Dear Clara,

Your tone inversion has to clear the fill from the dense pillars before it thins the fill around the isolated ones too far. The room between these two demands is set by the difference in pillar density, and a thicker coat does not widen it. Here is the matter as a problem with your dimensions, followed by its solution.

## Problem

Resist pillars of height $h =$ 60 nm with vertical walls stand on a flat substrate in two kinds of region.

- **Dense region:** the pillars cover a fraction $f_{\max} =$ 0.5 of the area.
- **Isolated region:** one square pillar of side $a =$ 30 nm stands in each square cell of side $P =$ 300 nm.

A fill is coated over both. Its volume per total area, pillar footprints included, is $v =$ 80 nm everywhere. Within each region the fill surface is flat. The etch-back lowers the fill surface by the same depth $E$ in both regions and leaves the pillars unchanged. A pillar top counts as exposed once the fill surface is level with it or lower.

After the etch-back, the fill between the pillars serves as the inverted mask and must be at least $m =$ 20 nm thick.

1. What is the greatest fill thickness that can remain in the isolated region when every pillar top is exposed?
2. Which etch depths meet both demands?
3. Which nominal depth tolerates the largest relative depth error of either sign, and how large is that error?

## Solution

**Height of the fill surface.** Let the surface lie at height $H$ above the substrate, in a region of area fraction $f$. Below the pillar tops the fill occupies the fraction $1-f$ of the area, and above them it occupies all of it. For covered pillars, therefore,

$$v = (1-f)\,h + (H-h), \qquad\text{so}\qquad H(f) = v + f h .$$

Covered pillars require $v \ge (1-f)h$. This is most demanding in the isolated region, where

$$f_{\min} = \frac{a^2}{P^2} = \frac{(30\ \text{nm})^2}{(300\ \text{nm})^2} = 0.010.$$

There $(1-f_{\min})h =$ 59.4 nm, which is less than $v$, so the formula applies to both regions:

| Region | Surface height $H$ | Fill above the pillar tops, $H-h$ |
|---|---|---|
| Dense | 110 nm | 50 nm |
| Isolated | 80.6 nm | 20.6 nm |

**1. Greatest remaining thickness.** Exposing the tops in a region takes $E \ge H(f)-h$. Since $H$ rises with $f$, the dense region sets the least depth:

$$E_1 = v-(1-f_{\max})h = 50\ \text{nm}.$$

The fill left in the isolated region is $t = H(f_{\min})-E$. Inserting $E \ge E_1$ gives

$$t \le v+f_{\min}h-v+(1-f_{\max})h = h\,(1-f_{\max}+f_{\min}).$$

The coat volume $v$ has cancelled. With your dimensions,

$$t_{\max} = 60\ \text{nm}\times(1-0.5+0.010) = 30.6\ \text{nm},$$

and this value is reached at $E=E_1$.

**2. Etch window.** The remaining thickness $H(f)-E$ is smallest where $f$ is smallest, so the mask demand is $H(f_{\min})-E\ge m$. It sets the greatest depth:

$$E_2 = v+f_{\min}h-m = 60.6\ \text{nm}.$$

The allowed depths run from 50 nm to 60.6 nm, a window of width

$$E_2-E_1 = h\,(1-f_{\max}+f_{\min})-m = 10.6\ \text{nm}.$$

The width is not negative as long as

$$f_{\max}-f_{\min}\le 1-\frac{m}{h} = 0.667.$$

Your layout has a density difference of 0.490, so its window is open.

Step 2, the etch window, is plotted here against the dense-region fraction $f_{\max}$, with $h =$ 60 nm, $v =$ 80 nm, $m =$ 20 nm and $f_{\min} =$ 0.010 held fixed. The allowed depths lie above the rising line $E_1$ and below the level line $E_2$. The gap between them narrows as the dense region fills up and closes at $f_{\max} =$ 0.677.

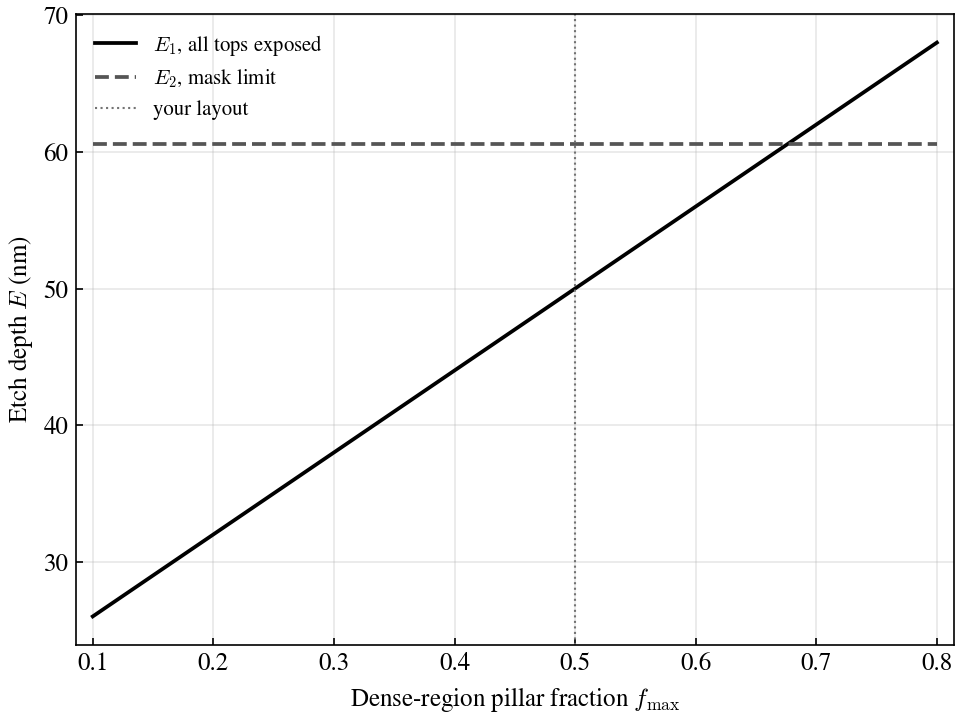

**3. Nominal depth and tolerance.** Let the actual depth lie between $(1-\delta)E$ and $(1+\delta)E$. Both demands are met if

$$\delta\le 1-\frac{E_1}{E} \qquad\text{and}\qquad \delta\le\frac{E_2}{E}-1 .$$

The first limit rises with $E$ and the second falls, so the best choice is where they are equal:

$$E=\frac{E_1+E_2}{2} = 55.3\ \text{nm},\qquad \delta_{\max}=\frac{E_2-E_1}{E_2+E_1} = 0.0958.$$

Aim for this depth, and an error of up to 9.58 percent either way is allowed. At the nominal depth, 25.3 nm of fill remains in the isolated region and 54.7 nm in the dense one.

The coat volume does enter here. Raising $v$ shifts $E_1$ and $E_2$ up by the same amount, which keeps $E_2-E_1$ fixed and increases $E_2+E_1$. As long as all pillars stay covered, a thicker coat therefore lowers the relative depth error that you can allow. To widen the window itself at fixed $h$ and $m$, reduce $f_{\max}-f_{\min}$, for instance by adding dummy pillars to the isolated region.

Yours,
Martin